# When is a competitive Langmuir isotherm thermodynamically consistent?

## The claim and its premises

Two gases, HCl (species 1) and TiCl₄ (species 2), compete for a TiO₂ surface. The model takes both to adsorb reversibly and as whole molecules, with areal densities

$$n_i=\frac{m_i x_i}{D},\qquad x_i=K_ip_i,\qquad D=1+x_1+x_2 .$$

The capacities $m_i$ and the constants $K_i$ are positive and independent of pressure. The gas is ideal, the solid is inert and the temperature $T$ is fixed.

**Result.** This isotherm satisfies Gibbs reciprocity at all pressures if and only if $m_1=m_2$.

Let $\pi=\gamma_0-\gamma$ be the spreading pressure, the drop in surface tension from the clean surface. The Gibbs adsorption equation, with $d\mu_i=k_BT\,d\ln p_i$, reads

$$d\pi=k_BT\,(n_1\,d\ln p_1+n_2\,d\ln p_2).$$

Since $\pi$ is a state function, its mixed second derivatives agree:

$$\frac{\partial n_1}{\partial\ln p_2}=\frac{\partial n_2}{\partial\ln p_1}.$$

**Predict:** which factor will differ between the two sides?

Because $\partial/\partial\ln p_i=x_i\,\partial/\partial x_i$, the left side is $-m_1x_1x_2/D^2$ and the right side is $-m_2x_1x_2/D^2$. With coverages $\theta_i=x_i/D$, the local defect, left minus right, is

$$\Delta=(m_2-m_1)\,\theta_1\theta_2 .$$

When both gases are present, $\theta_1\theta_2>0$, so $\Delta=0$ requires $m_1=m_2$. Conversely, a common capacity $m$ gives the potential $\pi=k_BTm\ln D$, whose derivatives return both isotherms. For more species, the same derivative applied to each pair requires all capacities to be equal.

## Dimensional analysis

Pressure enters the isotherm through the dimensionless products $x_1$ and $x_2$. The capacities add one ratio, $r=m_2/m_1$. A spreading pressure measured in units of $k_BTm_1$ therefore depends on $x_1$, $x_2$ and $r$.

To see what the defect does, integrate $d\pi$ from the clean surface along two routes to the same final gas:

- Route A admits HCl first, then TiCl₄.
- Route B admits TiCl₄ first, then HCl.

**Predict:** write down the two integrals before reading on.

$$\frac{\pi_A}{k_BTm_1}=\ln(1+x_1)+r\ln\frac{D}{1+x_1},$$

$$\frac{\pi_B}{k_BTm_1}=r\ln(1+x_2)+\ln\frac{D}{1+x_2}.$$

Subtracting gives

$$\frac{\pi_A-\pi_B}{k_BTm_1}=(1-r)\,L,\qquad L=\ln\!\left(1+\frac{x_1x_2}{1+x_1+x_2}\right).$$

A nonzero gap assigns two spreading pressures to one gas state. At fixed $x_1$, $x_2$, $m_1$ and $r$, the gap is proportional to $T$.

## Regimes of the capacity ratio

**Predict:** what happens to the factor $1-r$ at each end?

- For $r\to0$, the leading value is $1$ and the correction is $-r$.
- For $r\to\infty$, the leading value is $-r$ and the correction is $+1$.

The magnitudes of the two leading terms meet at $r=1$. There they cancel, and the gap changes sign.

## Regimes of one pressure

Hold $x_1$ fixed and vary $x_2$. Since $L$ and $\theta_1\theta_2$ are symmetric, exchanging the labels covers variation of $x_1$. Changing $K_i$ at fixed $p_i$ has the same effect on them as changing $p_i$ by the same factor.

**Predict:** does the local defect rise steadily with $x_2$?

For $x_2\to0$,

$$\theta_1\theta_2=\frac{x_1x_2}{(1+x_1)^2}\left[1-\frac{2x_2}{1+x_1}+\dots\right].$$

For $x_2\to\infty$,

$$\theta_1\theta_2=\frac{x_1}{x_2}\left[1-\frac{2(1+x_1)}{x_2}+\dots\right].$$

It rises and then falls. The leading terms cross at $x_2=1+x_1$. The derivative

$$\frac{\partial(\theta_1\theta_2)}{\partial x_2}=\frac{x_1(1+x_1-x_2)}{D^3}$$

places the maximum at the same point, with height $x_1/[4(1+x_1)]$.

**Predict:** the local defect vanishes at large $x_2$. Does the accumulated gap vanish too?

Expanding the logarithms in $L$ for $x_2\to0$ gives

$$L=\frac{x_1x_2}{1+x_1}-\frac{x_2^2}{2}\left[1-\frac1{(1+x_1)^2}\right]+\dots$$

For $x_2\to\infty$,

$$L=\ln(1+x_1)-\frac{x_1}{x_2}+\dots$$

The gap factor reaches a plateau: the defect accumulated on the way remains. The initial line meets the plateau at

$$x_2^*=\frac{(1+x_1)\ln(1+x_1)}{x_1}.$$

## Regimes of both pressures together

Now scale $x_1$ and $x_2$ by a common factor, keeping their ratio fixed.

**Predict:** is there still a plateau?

When both are small,

$$L=x_1x_2-x_1x_2(x_1+x_2)+\dots$$

When both are large,

$$L=\ln\frac{x_1x_2}{x_1+x_2}+\frac1{x_1}+\frac1{x_2}-\frac1{x_1+x_2}+\dots$$

There is no plateau: $L$ grows logarithmically without bound. Define the crossover by setting the fraction inside $L$ to one:

$$x_1x_2=1+x_1+x_2\quad\Longleftrightarrow\quad(x_1-1)(x_2-1)=2 .$$

For positive $x_i$, this curve requires both to exceed one. If both were below one, the product on its left would be less than one. For equal loading, $x_1=x_2=1+\sqrt2$.

## Numbers for HCl and TiCl₄ on rutile

The compiled lattice constants at 295 K are $a=$ 4.59308 Å and $c=$ 2.95889 Å (Burdett 1987). On the (110) face, the rectangle with edges $\sqrt2\,a$ and $c$ has area 0.192 nm².

The model assumes one HCl site per rectangle and an assumed capacity ratio $r=$ 0.5. Thus $m_1=$ 5.20 nm⁻² and $m_2=$ 2.60 nm⁻². These densities are kept at the chosen temperature of 500 K.

The assumed adsorption constants are $K_1=$ 0.1 Pa⁻¹ and $K_2=$ 0.4 Pa⁻¹. The chosen partial pressures are $p_1=$ 2 Pa and $p_2=$ 5 Pa, so $x_1=$ 0.200 and $x_2=$ 2.

**Predict:** on which side of the one-pressure crossovers does this state lie?

At this $p_1$, the local defect peaks at $p_2=$ 3 Pa, and the line meets the plateau at $p_2^*=$ 2.73 Pa. The chosen TiCl₄ pressure lies above both. The fraction inside $L$ is 0.125, below the joint crossover value of one.

The local defect factor $\theta_1\theta_2$ rises to a peak and falls back towards zero, while the gap factor $L$ keeps rising towards its plateau $\ln(1+x_1)$. Both are plotted against the TiCl₄ pressure $p_2$, with $p_1=$ 2 Pa, $K_1=$ 0.1 Pa⁻¹ and $K_2=$ 0.4 Pa⁻¹ held fixed.

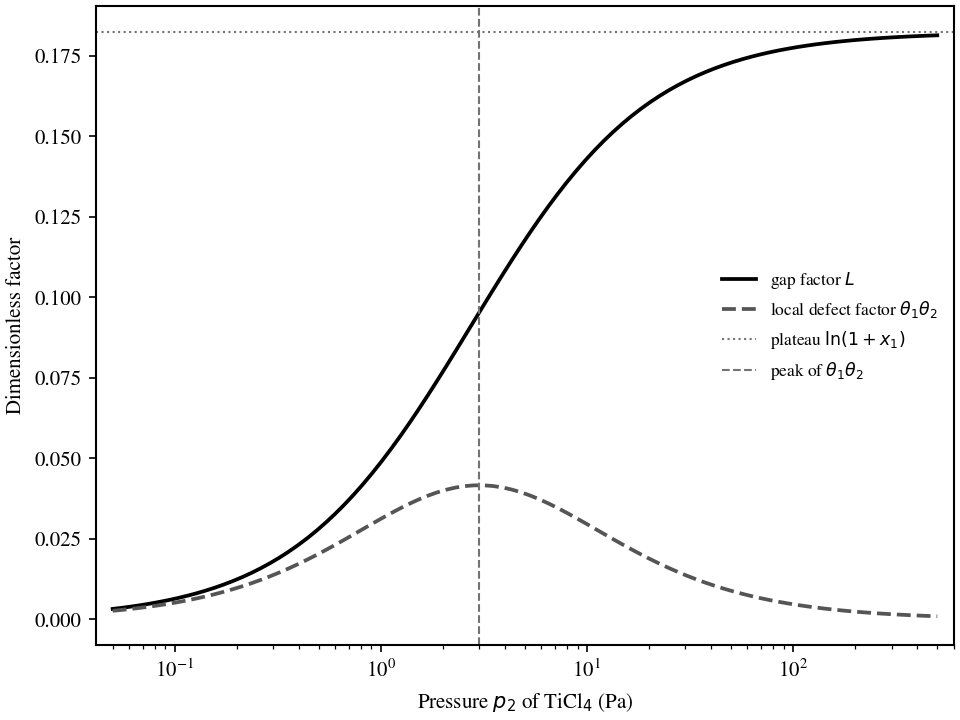

The two reciprocal derivatives are

- $\partial n_1/\partial\ln p_2=$ −0.203 nm⁻²,
- $\partial n_2/\partial\ln p_1=$ −0.102 nm⁻².

The routes give $\pi_A=$ 0.0242 N/m and $\pi_B=$ 0.0220 N/m, a gap of 0.00212 N/m. These are results of the model.

To test the one-pressure expansions, keep $p_1$ and move $p_2$ to either side:

| $p_2$ (Pa) | Leading term of $L$ | With correction | Full $L$ |
|---|---|---|---|
| 0.05 | 0.003333 | 0.003272 | 0.003273 |
| 500 | 0.1823 | 0.1813 | 0.1813 |

In both rows the correction brings the estimate closer to the full value.

**Last prediction:** what must change to close the gap at every pressure?

Within this isotherm, $r$ must equal one. Each pure gas saturates at $n_i\to m_i$, so consistency also forces the two pure-gas saturation densities to coincide. Changing $K_1$ or $K_2$ to other positive values moves the crossovers but leaves the condition $m_1=m_2$ intact.